## How does the film signal respond in a differential 3ω measurement of GaN on SiC?

> I have a 2 µm GaN layer on SiC and a metal heater line on top. I subtract the temperature amplitude of the same line on bare SiC at equal power. If I change one property at a time, which way does the difference move, and by how much?

**Short answer.** For film thickness $t$, heater width $2b$ and length $l$, the difference to first order in $t/b$ is

$$\Delta T_f=\frac{Pt}{2bl}\left(\frac1{k_z}-\frac{k_x}{k_s^2}\right).$$

Here $k_z$ and $k_x$ are the film's cross-plane and in-plane conductivities, and $k_s$ is that of the isotropic substrate. $P$ and $\Delta T_f$ are amplitudes at the heating frequency $2\omega$.

### Where it comes from

Assume uniform heater flux, a long line, perfect contacts and a semi-infinite substrate. Take the low-frequency limit after the subtraction. At lateral wavenumber $\lambda$, the bare surface has temperature per flux $Z_0=1/(k_s\lambda)$. Solving the heat equation in the film gives

$$Z-Z_0=\frac{1-r^2}{\kappa\lambda}\,\frac{\tanh qt}{1+r\tanh qt},$$

with $\kappa=\sqrt{k_xk_z}$, $r=\kappa/k_s$ and $q=\lambda\sqrt{k_x/k_z}$. Averaging over the heater gives

$$\Delta T_f=\frac{P}{\pi l}\int_0^\infty\frac{\sin^2\lambda b}{(\lambda b)^2}\,(Z-Z_0)\,d\lambda .$$

Since $\tanh x\le x$, $|Z-Z_0|/t$ is bounded by $|1-r^2|/k_z$, so the limit $t\to0$ may be taken inside the integral. There $(Z-Z_0)/t\to1/k_z-k_x/k_s^2$, and the remaining integral is $\pi/(2b)$. This gives the formula above.

### Predict first

The term $1/k_z$ is the film's series resistance. The term $-k_x/k_s^2$ is relief: the film carries heat sideways, parallel to the substrate.

- **Lower $k_s$:** the relief grows as $1/k_s^2$, so the difference falls. It changes sign when $k_s$ drops below $\kappa$.
- **Higher $k_x$:** the relief grows in proportion, so the difference falls.
- **Lower $k_z$:** the series term grows as $1/k_z$ and the relief stays put, so the difference rises.
- **Double the heater width at fixed $P$:** the flux halves, and so does the difference.

### Then calculate

For GaN I use 210 W/(m K) (lattice conductivity at 300 K, compiled value, Toher 2017), assumed isotropic. For the substrate I assume 350 W/(m K), so the results belong to this model. The heater is 100 µm wide and 1 mm long, with $P=$ 1 W.

| One change from the baseline | $\Delta T_f$ (mK) | Relative change |
|---|---:|---:|
| None | 61.0 | – |
| $k_s$ lowered by 20 % | 41.7 | −31.6 % |
| $k_s$ lowered to 150 W/(m K) | −91.4 | −250 % |
| $k_x$ raised by 20 % | 54.1 | −11.2 % |
| $k_z$ lowered by 20 % | 84.8 | +39.1 % |
| Heater width doubled | 30.5 | −50 % |

All signs match the predictions. For the baseline, the full integral is 4.2 % below the first-order value.

**What this does to your extracted conductivity:** the one-dimensional formula $k=Pt/(2bl\,\Delta T_f)$ would turn the first-order baseline signal into 328 W/(m K), instead of the 210 W/(m K) put in. For an isotropic film the overestimate is the factor $1/[1-(k_f/k_s)^2]$ when $k_f<k_s$. It grows without bound as $k_f$ approaches $k_s$, where the film signal vanishes.

The film signal $\Delta T_f$, to first order in $t/b$, is plotted against $k_s$ for an isotropic film with $k_f=$ 210 W/(m K) and $t=$ 2 µm, under a heater 100 µm wide and 1 mm long at $P=$ 1 W. It is negative for $k_s<k_f$, crosses zero at $k_s=k_f$, and then rises towards the one-dimensional value of 95.2 mK. The curve is steepest at low $k_s$, where the relief term is most sensitive to the substrate.

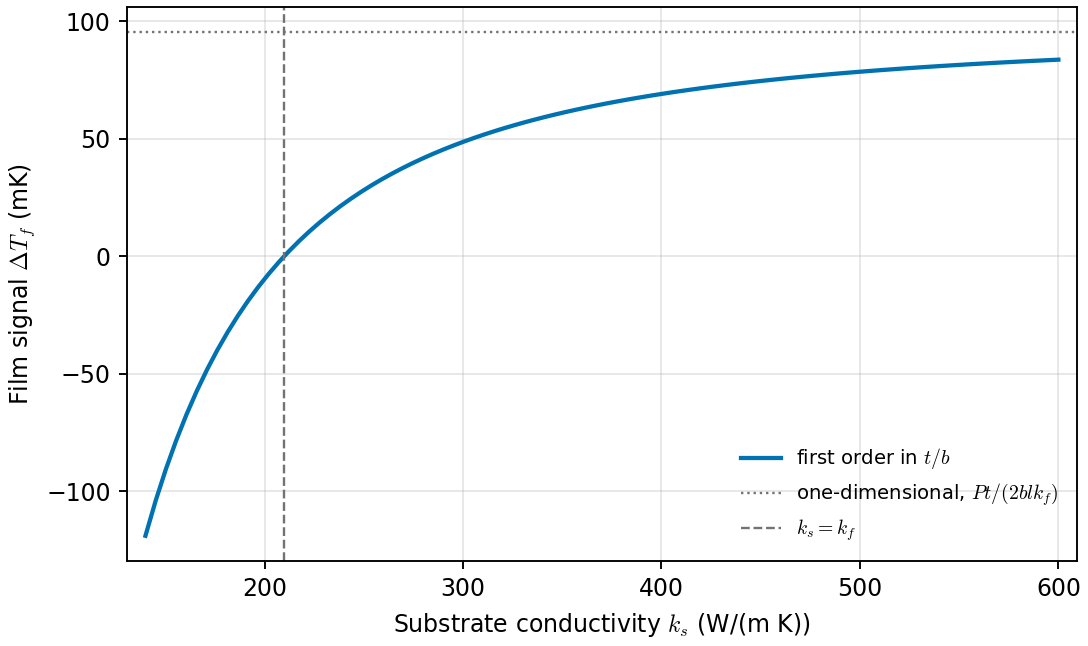

